\section*{The hot rim of a wafer that overhangs its chuck}

A semiconductor wafer of thickness $t$ and thermal conductivity $\kappa$ lies in a Cl$_2$/BCl$_3$ plasma, which delivers a uniform net heat flux $q$ to its front face. Over the chuck, the back face gives up the flux $h(T-T_c)$, where $T_c$ is the chuck temperature and $h$ the cooling coefficient. An outer ring of width $b$ overhangs the chuck and loses no heat through its back or its edge face. In the steady state, with $b$ and $\lambda$ both much smaller than the wafer radius, the rim is hotter than the interior by
\begin{equation}
\Delta T=\frac{q\,b\,\lambda}{\kappa t}+\frac{q\,b^{2}}{2\kappa t},
\qquad \lambda=\sqrt{\frac{\kappa t}{h}} .
\label{eq:result}
\end{equation}
The comments below take this statement phrase by phrase. The coordinate $x$ points outward from the chuck edge, so that $x<0$ lies over the chuck and $0<x<b$ is the overhang. A prime denotes $d/dx$.

\paragraph{The model wafer.} The numbers belong to a model semiconductor wafer with the assumed values $\kappa=50$ W/(m\,K) and $h=400$ W/(m$^2$\,K). Given are $t=0.6$ mm, $b=2$ mm, a wafer radius of 75 mm and $q=0.5$ W/cm$^2$. Then $\lambda=8.660$ mm.

\subsection*{Comments on the premises}

\paragraph{``hotter than the interior''.} The reference in (\ref{eq:result}) is the wafer far from its rim, not the chuck. Far inside, no heat flows sideways, and each area element passes its own $q$ to the chuck. The back face there is warmer than the chuck by $q/h$, which is 12.5 K for the model wafer. This amount is not part of $\Delta T$.

\paragraph{``the temperature'' of a plate heated on one face.} Let $z$ run from the back face, $z=0$, to the front face, $z=t$, and let $\bar T(x)$ be the mean of $T(x,z)$ over $z$. With the rim treated as straight, steady conduction obeys $\partial_x^2T+\partial_z^2T=0$. The front face receives $\kappa\,\partial_zT=q$, and the back face gives up $\kappa\,\partial_zT=J$. Integration over the thickness yields
\begin{equation}
\kappa t\,\bar T''+q-J(x)=0,
\label{eq:mean}
\end{equation}
with $J=h[T(x,0)-T_c]$ over the chuck and $J=0$ on the overhang. Over the chuck, this equation contains two temperatures, $\bar T(x)$ and $T(x,0)$.

Far inside, $T$ rises linearly by $qt/\kappa$ from back to front, so that $\bar T-T(x,0)=qt/(2\kappa)$ and
\begin{equation}
\bar T_\infty=T_c+\frac{q}{h}+\frac{qt}{2\kappa}.
\end{equation}
The thin-plate premise is that $\bar T-T(x,0)$ keeps this interior value everywhere over the chuck. With $\theta=\bar T-\bar T_\infty$ it gives $J=q+h\theta$, and (\ref{eq:mean}) becomes
\begin{equation}
\kappa t\,\theta''=h\,\theta\quad(x<0),\qquad
\kappa t\,\theta''=-q\quad(0<x<b).
\label{eq:plate}
\end{equation}
The difference between the mean and the back face thus need not vanish. It need only be constant over the chuck. From here on, $\Delta T$ means $\theta(b)$, the excess of the thickness mean.

\paragraph{Conditions at the two edges.} In (\ref{eq:plate}), $\theta''$ jumps at $x=0$ but stays finite. Hence $\theta$ and $\theta'$ are continuous there. The insulated edge face gives $\theta'(b)=0$.

\paragraph{A test of the decay length.} Over the chuck, the deviation from the interior solution can be built from terms $e^{kx}\cos[k(t-z)]$. Each satisfies $\partial_x^2T+\partial_z^2T=0$ and carries no flux through the front face. The back-face condition $\kappa\,\partial_zT=hT$ for the deviation requires
\begin{equation}
kt\,\tan(kt)=\frac{ht}{\kappa}.
\label{eq:mode}
\end{equation}
The root with $0<kt<\pi/2$ belongs to the term that reaches farthest inward. For small $ht/\kappa$, the expansion $\tan(kt)=kt+(kt)^3/3$ gives
\begin{equation}
\frac1k=\lambda\left(1+\frac{ht}{6\kappa}\right)
\end{equation}
to first order in $ht/\kappa$. For the model wafer, (\ref{eq:mode}) yields $1/k=8.667$ mm, against $\lambda=8.660$ mm.

\subsection*{First derivation: solve each region and join}

\paragraph{Overhang.} Integrating $\kappa t\,\theta''=-q$ once, with $\theta'(b)=0$, gives
\begin{equation}
\theta'(x)=\frac{q(b-x)}{\kappa t},\qquad 0<x<b .
\label{eq:slope}
\end{equation}
The inward heat flow per unit length of rim is $\kappa t\,\theta'=q(b-x)$. This is the heat received between $x$ and the edge. A second integration gives the rise across the overhang,
\begin{equation}
\theta(b)-\theta(0)=\int_0^b\frac{q(b-x)}{\kappa t}\,dx=\frac{q\,b^2}{2\kappa t}.
\label{eq:rise}
\end{equation}

\paragraph{Over the chuck.} The general solution of $\theta''=\theta/\lambda^2$ is a sum of $e^{x/\lambda}$ and $e^{-x/\lambda}$. The second term grows without bound towards the interior and is excluded, since $\theta\to0$ there. What remains is
\begin{equation}
\theta(x)=\theta(0)\,e^{x/\lambda},\qquad x<0 .
\label{eq:exp}
\end{equation}

\paragraph{The joint.} The slope at $x=0$ is $\theta(0)/\lambda$ by (\ref{eq:exp}) and $qb/(\kappa t)$ by (\ref{eq:slope}). Continuity of $\theta'$ requires
\begin{equation}
\theta(0)=\frac{q\,b\,\lambda}{\kappa t}.
\label{eq:joint}
\end{equation}
Adding (\ref{eq:rise}) and (\ref{eq:joint}) gives (\ref{eq:result}).

\paragraph{Where the linear term comes from.} The wafer above the chuck edge is not at the interior temperature. The chuck must take up the heat $qb$ from the overhang in addition to the local $q$, and it can do so only where $\theta>0$. The balance closes:
\begin{equation}
h\int_{-\infty}^{0}\theta\,dx=h\lambda\,\theta(0)=\frac{h\lambda^2}{\kappa t}\,qb=qb .
\end{equation}
A calculation that sets $\theta(0)=0$ keeps the quadratic term alone. It is too small by the factor $1+2\lambda/b$, which is 9.66 for the model wafer. The linear term is the larger one whenever $b<2\lambda$.

The plot below shows $\Delta T$ and its two terms against the overhang $b$, with $\kappa=50$ W/(m\,K), $h=400$ W/(m$^2$\,K), $t=0.6$ mm and $q=0.5$ W/cm$^2$ held fixed and the wafer radius taken large enough for (\ref{eq:result}) to hold throughout. For short overhangs $\Delta T$ follows the linear term, and the quadratic term alone falls far below it. The two terms cross at $b=2\lambda=17.3$ mm.

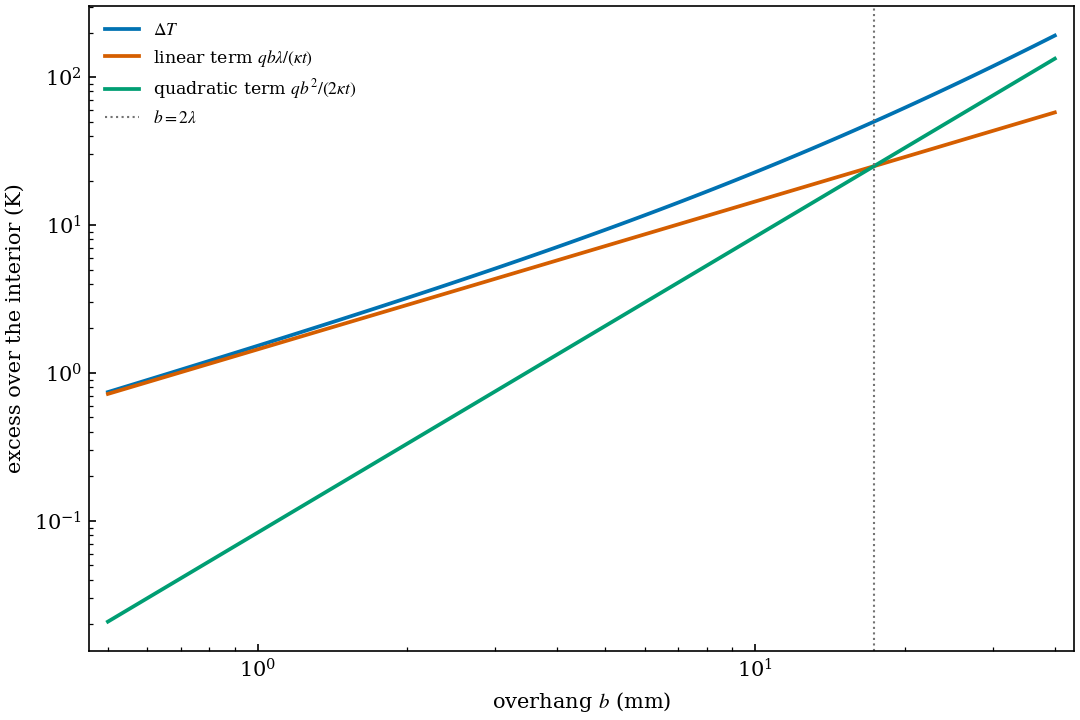

\subsection*{Second derivation: heat the rim and read the wafer}

\paragraph{The idea.} The temperature at one place, caused by heat supplied everywhere, can be found from the temperatures everywhere, caused by heat supplied at that one place. The solution (\ref{eq:exp}) for the plasma-heated wafer is then not needed.

\paragraph{Two states of one plate.} In the first state the plasma heats the wafer. Put $u=\theta+q/h$, so that (\ref{eq:plate}) becomes
\begin{equation}
\kappa t\,u''=h\,s(x)\,u-q,\qquad u'(b)=0,
\label{eq:u}
\end{equation}
with $s=1$ over the chuck and $s=0$ on the overhang. Far inside, $u\to q/h$ and $u'\to0$.

In the second state the plasma is off, and a line heater on the edge face supplies the power $P$ per unit length. Let $g$ be the resulting excess over the chuck temperature, in the same thin-plate description:
\begin{equation}
\kappa t\,g''=h\,s(x)\,g,\qquad \kappa t\,g'(b)=P,
\label{eq:g}
\end{equation}
with $g\to0$ and $g'\to0$ far inside.

\paragraph{The reciprocal relation.} From (\ref{eq:u}) and (\ref{eq:g}),
\begin{equation}
\kappa t\,(u\,g'-g\,u')'=\kappa t\,(u\,g''-g\,u'')=q\,g ,
\end{equation}
because the two cooling terms cancel. Now integrate from the far interior to $x=b$. All four functions $u$, $u'$, $g$, $g'$ are continuous at $x=0$, so the joint contributes nothing. The far end contributes nothing because $g$ and $g'$ vanish there. At the rim $u'(b)=0$, and therefore
\begin{equation}
P\,u(b)=q\int_{-\infty}^{b}g\,dx .
\label{eq:recip}
\end{equation}

\paragraph{The integral over the chuck.} All of $P$ ends in the chuck, so $h\int_{-\infty}^{0}g\,dx=P$. This part of the integral is $P/h$, whatever the shape of $g$.

\paragraph{The integral over the overhang.} Here $g''=0$ and the heat flow is $P$ throughout, hence $g=g(0)+Px/(\kappa t)$. The value $g(0)$ follows from a first integral. Over the chuck,
\begin{equation}
\left(\kappa t\,g'^2-h\,g^2\right)'=2g'\left(\kappa t\,g''-h\,g\right)=0 ,
\end{equation}
and the bracket on the left vanishes far inside. So $g'(0)^2=g(0)^2/\lambda^2$. The sign is fixed by
\begin{equation}
g(0)\,g'(0)=\int_{-\infty}^{0}\left(g'^2+\frac{g^2}{\lambda^2}\right)dx>0 .
\end{equation}
With $g'(0)=P/(\kappa t)$ this means $g(0)=P\lambda/(\kappa t)$, and
\begin{equation}
\int_0^b g\,dx=\frac{P}{\kappa t}\left(\lambda b+\frac{b^2}{2}\right).
\end{equation}

\paragraph{The result again.} Inserting both parts in (\ref{eq:recip}) gives
\begin{equation}
u(b)=\frac{q}{h}+\frac{q\,b\,\lambda}{\kappa t}+\frac{q\,b^2}{2\kappa t}.
\end{equation}
The first term is the interior value of $u$. Subtracting it leaves (\ref{eq:result}).

\subsection*{Comments on the result}

\paragraph{Values for the model wafer.} The joint is hotter than the interior by 2.89 K, and the overhang adds 0.333 K. Together they give $\Delta T=3.22$ K.

\paragraph{How far the warm band reaches inward.} By (\ref{eq:exp}), the excess $\theta$ over the interior temperature falls to a value $\delta<\theta(0)$ at the distance $\lambda\ln[\theta(0)/\delta]$ from the chuck edge. For $\delta=0.5$ K this is 15.2 mm in the model wafer.

\paragraph{The overhang that a tolerance allows.} Completing the square in (\ref{eq:result}) gives
\begin{equation}
\Delta T=\frac{q}{2\kappa t}\left[(b+\lambda)^2-\lambda^2\right],
\qquad
b=\sqrt{\lambda^2+\frac{2\kappa t\,\Delta T}{q}}-\lambda .
\end{equation}
For a permitted $\Delta T$ of 2 K, the model wafer may overhang by 1.29 mm.

\paragraph{``much smaller than the wafer radius''.} The condition concerns $\lambda$ as well as $b$. Let the wafer radius be $R$ and the chuck radius $a=R-b$. In the round wafer, $\theta''$ in (\ref{eq:plate}) is replaced by $(r\theta_r)_r/r$, where the subscript denotes $d/dr$. On the overhang, $r\theta_r=q(R^2-r^2)/(2\kappa t)$. Over the chuck, $\theta=\theta(0)I_0(r/\lambda)$, where $\theta(0)$ now belongs to the centre $r=0$ and $I_0$, $I_1$ are modified Bessel functions. Matching the slopes at $r=a$ gives
\begin{equation}
\theta(a)=\frac{q\lambda(R^2-a^2)}{2a\kappa t}\,\frac{I_0(a/\lambda)}{I_1(a/\lambda)},
\end{equation}
and integration across the overhang gives
\begin{equation}
\theta(R)-\theta(a)=\frac{q}{2\kappa t}\left[R^2\ln\frac{R}{a}-\frac{R^2-a^2}{2}\right].
\end{equation}
For $a\to\infty$ at fixed $b$ and $\lambda$, the Bessel ratio tends to 1, $(R^2-a^2)/(2a)$ to $b$, and the square bracket to $b^2$. Equation (\ref{eq:result}) returns. For the model wafer, the round solution makes the rim 3.45 K hotter than the centre, which is 7.11\% more than (\ref{eq:result}).

If instead $\lambda\gg a\gg b$, then $I_0(s)-1\to s^2/4$ and $I_1(s)\to s/2$ for $s=a/\lambda\to0$. The difference between chuck edge and centre becomes
\begin{equation}
\theta(a)-\theta(0)\to\frac{q\,b}{\kappa t}\,\frac{a}{2}.
\end{equation}
The length $\lambda$ in the linear term has given way to $a/2$, although $b$ is still much smaller than the radius.

\subsection*{What each route assumes}

\paragraph{Both routes.} The state is steady, and $\kappa$, $t$ and $h$ are constants. The overhang exchanges heat through its front face alone. The difference between the thickness mean and the back-face temperature is constant over the chuck. The rim is treated as straight and the interior as infinitely distant, which requires $b\ll R$ and $\lambda\ll R$.

\paragraph{The first route.} It uses the uniformity of $q$ from the start, in the interior reference and in both regional solutions. In return it gives the whole profile $\theta(x)$, and with it the width of the warm band.

\paragraph{The second route.} It assumes that both states obey linear equations with the same $\kappa t$ and $h$, so that the cooling terms cancel. It gives the rim temperature but no profile. The uniformity of $q$ serves to move $q$ outside the integral in (\ref{eq:recip}) and to identify the interior value. If the difference between mean and back-face temperature is set to zero over the chuck, the same steps hold for a bounded flux $q(x)$ and give
\begin{equation}
\bar T(b)-T_c=\frac1P\int_{-\infty}^{b}q(x)\,g(x)\,dx .
\end{equation}
The weight $g/P$ is largest at the rim, where it equals $(\lambda+b)/(\kappa t)$.